# Residual space-charge aberration of a nonuniform beam

## 1. Result and conventions

An electron beam starts at the plane $z=0$ and converges to a point on the axis at $z=L$. Its edge is the cone

$$R(z)=a\,(L-z),$$

with half-angle $a\ll 1$ in radians. The relative radius of a ray is $\rho=r/R$, so $0\le\rho\le1$. The magnitude of the current density is

$$j(r,z)=j_0(z)\left(1-b\,\rho^2\right),\qquad 0\le b\le 1 .$$

Without space charge each ray is straight and keeps its $\rho$. The current between $\rho$ and $\rho+d\rho$ is therefore conserved, while every area in the cross-section scales as $R^2$. A profile of this form at $z=0$ thus keeps its form, with $j_0\propto R^{-2}$.

Symbols:

- $I$: magnitude of the total beam current.
- $e$, $m$: elementary charge and electron mass.
- $v$: electron speed, $\gamma=(1-v^2/c^2)^{-1/2}$.
- $K$: generalized perveance, a pure number,

$$K=\frac{eI}{2\pi\varepsilon_0 m\gamma^3v^3}.$$

- Prime on a trajectory: derivative with respect to $z$.
- Positive displacement: outward, on the side of the axis from which the ray started.

Refocusing means a weak ideal thin lens at $z=0$. It changes the slope of a ray at radius $r$ by $-\kappa r$. The strength $\kappa$ may have either sign and counts as a quantity of order $K$. Terms of second order in $K$ and $\kappa$ together are dropped.

The blur disc is the smallest disc in the plane $z=L$ that contains all rays. Best refocus is the $\kappa$ that makes this disc smallest.

**Result.** The space-charge displacement in the focal plane is

$$\Delta(\rho)=\frac{KL}{a}\,\frac{2\rho-b\rho^3}{2-b},$$

and after best refocus the blur disc has radius

$$\boxed{\;\delta=\frac{KLb}{4a(2-b)}\;}$$

## 2. Route A: Gauss's law and the ray equation

### A1. Enclosed current

The current inside radius $r$ is

$$I(r)=2\pi j_0\int_0^r\left(1-\frac{b s^2}{R^2}\right)s\,ds
=\pi j_0R^2\left(\rho^2-\frac{b\rho^4}{2}\right).$$

At $\rho=1$ this is the total current, $I=\pi j_0R^2(1-b/2)$. Division removes $j_0$:

$$\frac{I(r)}{I}=\frac{\rho^2(2-b\rho^2)}{2-b}.$$

### A2. Transverse force

Take the beam as slender: the field at each $z$ is that of a long cylinder with the local profile. The charge per length inside $r$ has magnitude $I(r)/v$. Gauss's law gives the field magnitude

$$E_r=\frac{I(r)}{2\pi\varepsilon_0 v r}.$$

Ampère's law gives the magnetic field magnitude

$$B_\theta=\frac{\mu_0I(r)}{2\pi r}=\frac{v}{c^2}E_r .$$

The electric force on an electron points outward and the magnetic force inward. Their sum is

$$F_r=eE_r\left(1-\frac{v^2}{c^2}\right)=\frac{eE_r}{\gamma^2}.$$

For constant speed and small slopes, $F_r=\gamma m v^2r''$. Hence

$$r''=\frac{eI(r)}{2\pi\varepsilon_0m\gamma^3v^3\,r}=\frac{K}{r}\,\frac{I(r)}{I}.$$

Insert the enclosed current and $r=\rho R$:

$$r''=\frac{K}{R}\,g(\rho),\qquad g(\rho)=\frac{2\rho-b\rho^3}{2-b}.$$

At the edge $g(1)=1$ for every $b$, because the edge ray encloses the whole current.

### A3. Displacement at the focus

Write $r=\rho a(L-z)+u(z)$, where $u$ is the first-order deviation. The force is evaluated on the straight ray, where $\rho$ is constant:

$$u''=\frac{K g(\rho)}{a(L-z)},\qquad u(0)=u'(0)=0 .$$

One integration gives

$$u'(z)=\frac{Kg(\rho)}{a}\ln\frac{L}{L-z}.$$

A second gives

$$u(z)=\frac{Kg(\rho)}{a}\left[z-(L-z)\ln\frac{L}{L-z}\right].$$

As $z\to L$, the product $(L-z)\ln[L/(L-z)]$ tends to zero. The displacement is finite although the first-order slope diverges logarithmically:

$$\Delta(\rho)=u(L)=\frac{KL}{a}g(\rho).$$

The same value follows from the lever-arm form

$$u(L)=\int_0^L(L-z)\,u''(z)\,dz=\int_0^L\frac{Kg(\rho)}{a}\,dz .$$

The force grows as $1/(L-z)$ and its lever arm shrinks as $L-z$. Equal lengths of the column therefore contribute equally to $\Delta$.

### A4. Linear and cubic parts

Define

$$B=\frac{KLb}{a(2-b)} .$$

Then

$$\Delta(\rho)=\frac{2KL}{a(2-b)}\rho-B\rho^3 .$$

The linear part is a defocus. The cubic part has the opposite sign, since the density falls towards the edge.

The lens meets the ray at $r=\rho aL$ and changes its slope by $-\kappa\rho aL$. Over the length $L$ this displaces the ray by $-\kappa aL^2\rho$. For $b>0$ the total displacement is

$$D(\rho)=B\left(q\rho-\rho^3\right),\qquad
Bq=\frac{2KL}{a(2-b)}-\kappa aL^2 .$$

Every real $q$ can be reached by a choice of $\kappa$. For $b=0$ the cubic part vanishes, and the lens can cancel the whole displacement.

### A5. Best lens by calculus

The spot is symmetric about the axis, so its smallest enclosing disc is centred there. Its radius is $B\,M(q)$, with

$$M(q)=\max_{0\le\rho\le1}\left|q\rho-\rho^3\right| .$$

Four ranges of $q$ cover all cases.

- $q\le0$: the magnitude is $|q|\rho+\rho^3$. It is largest at the edge, so $M=1-q\ge1$.
- $0<q\le1$: the function rises from zero to a peak at $\rho=\sqrt{q/3}$, then falls to $q-1$ at the edge. The peak height is
$$P(q)=2\left(\frac q3\right)^{3/2},$$
 and $M=\max\{P(q),\,1-q\}$.
- $1<q<3$: the peak is still inside the interval. Thus $M\ge P(q)>P(1)=2/(3\sqrt3)>1/4$.
- $q\ge3$: the function rises over the whole interval, so $M=q-1\ge2$.

In the second range $P$ increases with $q$ and $1-q$ decreases. Their larger value is smallest where they meet:

$$2\left(\frac q3\right)^{3/2}=1-q\quad\Longrightarrow\quad q=\frac34 .$$

Both sides then equal $1/4$. This is below the bounds in the other ranges, so

$$\min_qM(q)=\frac14,\qquad \delta=\frac B4=\frac{KLb}{4a(2-b)} .$$

The value $q=3/4$ fixes the lens strength:

$$\kappa=\frac{K(8-3b)}{4a^2L(2-b)} .$$

It is positive: the lens must converge the beam to counter the mean repulsion.

## 3. Route B: Poisson's equation and the action

### B1. Transverse potential

Let $\Phi$ be the space-charge potential and $A_z$ the axial vector potential. For a slender beam of common speed $v$, the sources of the two are proportional, and with matching boundary conditions $A_z=v\Phi/c^2$. The transverse force on a charge $-e$ is

$$\mathbf F_\perp=e\nabla_\perp(\Phi-vA_z)=\frac{e}{\gamma^2}\nabla_\perp\Phi .$$

Divide by $\gamma mv^2$ and define

$$U=-\frac{e\Phi}{\gamma^3mv^2},\qquad \mathbf r''=-\nabla_\perp U .$$

The charge density is $-j/v$. Poisson's equation becomes

$$\nabla_\perp^2U=-\frac{e j}{\varepsilon_0\gamma^3mv^3}=-\frac{2\pi K}{I}\,j .$$

Normalization of the profile to the current $I$ gives $j_0=2I/[\pi R^2(2-b)]$. Therefore

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial U}{\partial r}\right)
=-\frac{4K}{R^2(2-b)}\left(1-b\frac{r^2}{R^2}\right).$$

Use $\nabla_\perp^2r^2=4$ and $\nabla_\perp^2r^4=16r^2$. The solution regular on the axis is

$$U(r,z)=U_0(z)-\frac{K}{2-b}\left(\rho^2-\frac{b\rho^4}{4}\right).$$

Set $U=0$ at a coaxial radius $R_w>aL$. Outside the beam $U=K\ln(R_w/r)$, and continuity at the edge gives

$$U_0(z)=K\ln\frac{R_w}{R(z)}+\frac{K(4-b)}{4(2-b)} .$$

The logarithm is integrable up to $z=L$.

### B2. Action between two end points

By symmetry a ray that starts in a plane through the axis stays in it. Let $x(z)$ be its coordinate there. The equation $x''=-\partial U/\partial x$ makes the integral

$$\int_0^L\left(\frac{x'^2}{2}-U\right)dz$$

stationary for fixed ends $x(0)=X$ and $x(L)=\xi$. Let $S(X,\xi)$ be its stationary value. If the starting point moves by $dX$, integration by parts leaves the boundary term $-x'(0)\,dX$. Hence

$$x'(0)=-\frac{\partial S}{\partial X} .$$

For $U=0$ the path is straight and $S=(\xi-X)^2/(2L)$. A weak $U$ changes the path in first order. Stationarity removes the effect of that change on the action in first order. What remains is the integral of $-U$ along the straight path.

The thin lens adds $-\kappa X^2/2$ to the action. With $x'(0)$ taken as the slope just before the lens,

$$S=\frac{(\xi-X)^2}{2L}-\int_0^LU\,dz-\frac{\kappa X^2}{2} .$$

### B3. Displacement from a derivative

The incoming ray is aimed at the focus, so $x'(0)=-X/L$. The end-point relation reads

$$-\frac XL=\frac{\xi-X}{L}+\frac{\partial}{\partial X}\left[\int_0^LU\,dz+\frac{\kappa X^2}{2}\right].$$

Solve for the landing point:

$$\xi=-L\frac{\partial}{\partial X}\left[\int_0^LU\,dz+\frac{\kappa X^2}{2}\right].$$

The bracket is already of first order. It may be evaluated on the unperturbed path, which ends at $\xi=0$:

$$x(z)=X\left(1-\frac zL\right),\qquad \frac{x(z)}{R(z)}=\frac{X}{aL}=\rho .$$

Along this path the bracketed polynomial in $U$ is constant. Thus

$$\int_0^LU\,dz=\int_0^LU_0\,dz-\frac{KL}{2-b}\left(\rho^2-\frac{b\rho^4}{4}\right).$$

The integral of $U_0$ does not depend on $X$. Since $\partial/\partial X=(aL)^{-1}\,\partial/\partial\rho$,

$$\xi(\rho)=\frac{KL}{a(2-b)}\left(2\rho-b\rho^3\right)-\kappa aL^2\rho .$$

The quartic term of the action is the source of the cubic displacement. The quadratic term has the form of a lens.

### B4. Best lens by a two-point bound

For $b>0$ write $\xi=B f(\rho)$, with

$$f(\rho)=q\rho-\rho^3,\qquad B=\frac{KLb}{a(2-b)},$$

where $q$ is set by the lens. Combine the values at the edge and at half the edge radius:

$$f(1)-2f\!\left(\tfrac12\right)=(q-1)-\left(q-\tfrac14\right)=-\tfrac34 .$$

The unknown $q$ has dropped out. If $M$ is the largest $|f|$ on $0\le\rho\le1$, then

$$\frac34\le|f(1)|+2\left|f\!\left(\tfrac12\right)\right|\le3M,
\qquad\text{so}\qquad M\ge\frac14 .$$

No lens strength can beat this bound. To show that it is reached, set $q=3/4$ and $\rho=\cos\theta$. The identity $\cos3\theta=4\cos^3\theta-3\cos\theta$ gives

$$f=\frac34\cos\theta-\cos^3\theta=-\frac14\cos3\theta .$$

Its magnitude does not exceed $1/4$. The smallest disc thus has radius $B/4$, or

$$\delta=\frac{KLb}{4a(2-b)} .$$

For $b=0$ the lens cancels $\xi$, and the formula gives $\delta=0$ as well.

## 4. What each route assumes

**Both routes**

- The current is steady, and the charge is a smooth density. Forces between individual electrons are left out.
- All electrons have the same constant speed in the force law. Changes of axial speed through the space-charge potential are left out.
- The cone is slender and slopes are small. Axial derivatives of the field are dropped in Gauss's law and in Poisson's equation.
- Without space charge all rays meet at one point on the axis. Source size, lens aberrations and diffraction are left out.
- The density that creates the field is that of the straight rays. The result is of first order in $K$.
- The correcting lens is ideal and acts at $z=0$.
- The blur is measured by the smallest disc that holds all rays.

**Route A**

- The radial force is obtained from the enclosed current. This step uses rotational symmetry directly.
- The deviation starts with zero value and zero slope at $z=0$. Space charge upstream of that plane is outside the calculation.
- The force is integrated twice along the straight ray. Neither a potential nor an outer boundary is needed.
- The best lens follows from the stationary point and the end point of a cubic.

**Route B**

- The transverse force comes from a potential, so that an action exists.
- The outer boundary is coaxial. It then adds to $U$ a term without dependence on $r$, which drops out of the displacement.
- The action is expanded about its stationary straight path. The condition of zero initial deviation enters as the prescribed starting point and slope.
- The best lens follows from a lower bound and a case that attains it.

**Dependence on the blur criterion.** Suppose that the lens instead minimizes the current-weighted mean of $D^2$. With angle brackets for this mean over the beam, the condition is

$$q=\frac{\langle\rho^4\rangle}{\langle\rho^2\rangle}
=\frac{\int_0^1\rho^5(1-b\rho^2)\,d\rho}{\int_0^1\rho^3(1-b\rho^2)\,d\rho}
=\frac{4-3b}{2(3-2b)} .$$

This differs from $3/4$ by $-1/[4(3-2b)]$, which is nonzero for every allowed $b$. The factor $1/4$ in $\delta$ therefore belongs to the enclosing-disc criterion.

## 5. Cell-projection beam at 50 kV

The model is a section of a cell-projection column that ends at a point crossover. The nonuniformity is $b=$ 0.05. The assumed parameters are a current of 5 × 10⁻⁶ A, a half-angle of 5 × 10⁻³ rad and a length of 200 mm. The numbers below belong to this model.

The accelerating voltage $V$ sets

$$\gamma=1+\frac{eV}{mc^2},\qquad v=c\sqrt{1-\gamma^{-2}} .$$

| Quantity | Value |
|---|---|
| $\gamma$ | 1.098 |
| $K$ | 6.31 × 10⁻⁹ |
| Edge displacement before refocus, $KL/a$ | 252 nm |
| Cubic amplitude, $B$ | 6.47 nm |
| Best lens strength, $\kappa$ | 0.00127 m$^{-1}$ |
| Blur radius after best refocus, $\delta$ | 1.62 nm |

The edge displacement divided by the entrance radius $aL$ is $K/a^2=$ 2.52 × 10⁻⁴.

**Gain from the best lens.** A lens that cancels just the linear part gives $q=0$ and leaves a disc of radius $B$. Best refocus leaves $B/4$, a fourfold reduction.

Cancelling just the linear part is compared with best refocus and with the lens of least current-weighted mean square, through the displacement $D(\rho)$ that each leaves in the focal plane. All three curves are for the model beam at 50 kV, with $b=$ 0.05, a current of 5 × 10⁻⁶ A, a half-angle of 5 × 10⁻³ rad and a length of 200 mm. Best refocus just reaches $+\delta$ at half the edge radius and $-\delta$ at the edge, whereas the mean-square lens has a lower inner peak but exceeds $\delta$ in magnitude at the edge.

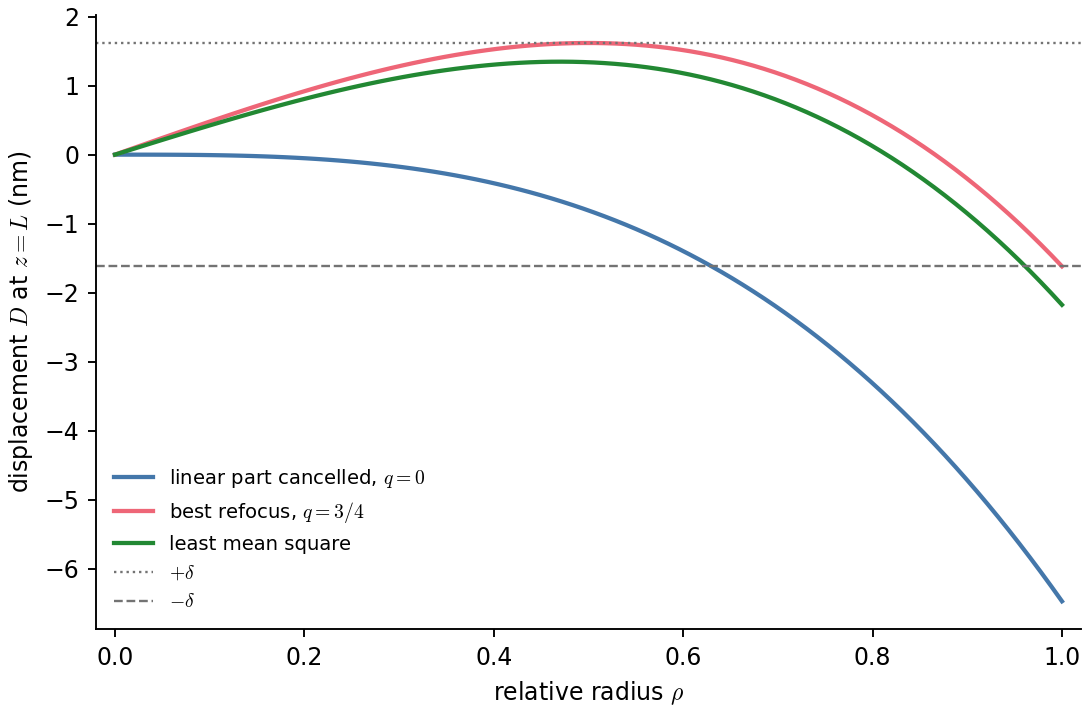

**Share that survives.** Relative to the edge displacement before refocus,

$$\frac{\delta}{KL/a}=\frac{b}{4(2-b)} .$$

This is 0.00641 for the model beam. It rises with $b$, from zero for a uniform beam to $1/4$ at $b=1$, where the density vanishes at the edge.

**Voltage.** Since $\gamma v=c\sqrt{\gamma^2-1}$, the perveance at fixed current scales as $(\gamma^2-1)^{-3/2}$. At 100 kV, with the other parameters unchanged, the blur radius is 0.534 nm.

**Uniformity budget.** Let the permitted blur radius be $\delta_0$, and set $\tau=\delta_0a/(KL)$. For $\tau\le1/4$ the condition $\delta\le\delta_0$ becomes

$$b\le\frac{8\tau}{1+4\tau} .$$

For $\delta_0=$ 1 nm the model beam needs $b\le$ 0.0312. Its present $b$ exceeds this limit. At the present $b$ the same blur radius is reached by lowering the current to 3.09 × 10⁻⁶ A, because $\delta$ is proportional to $I$.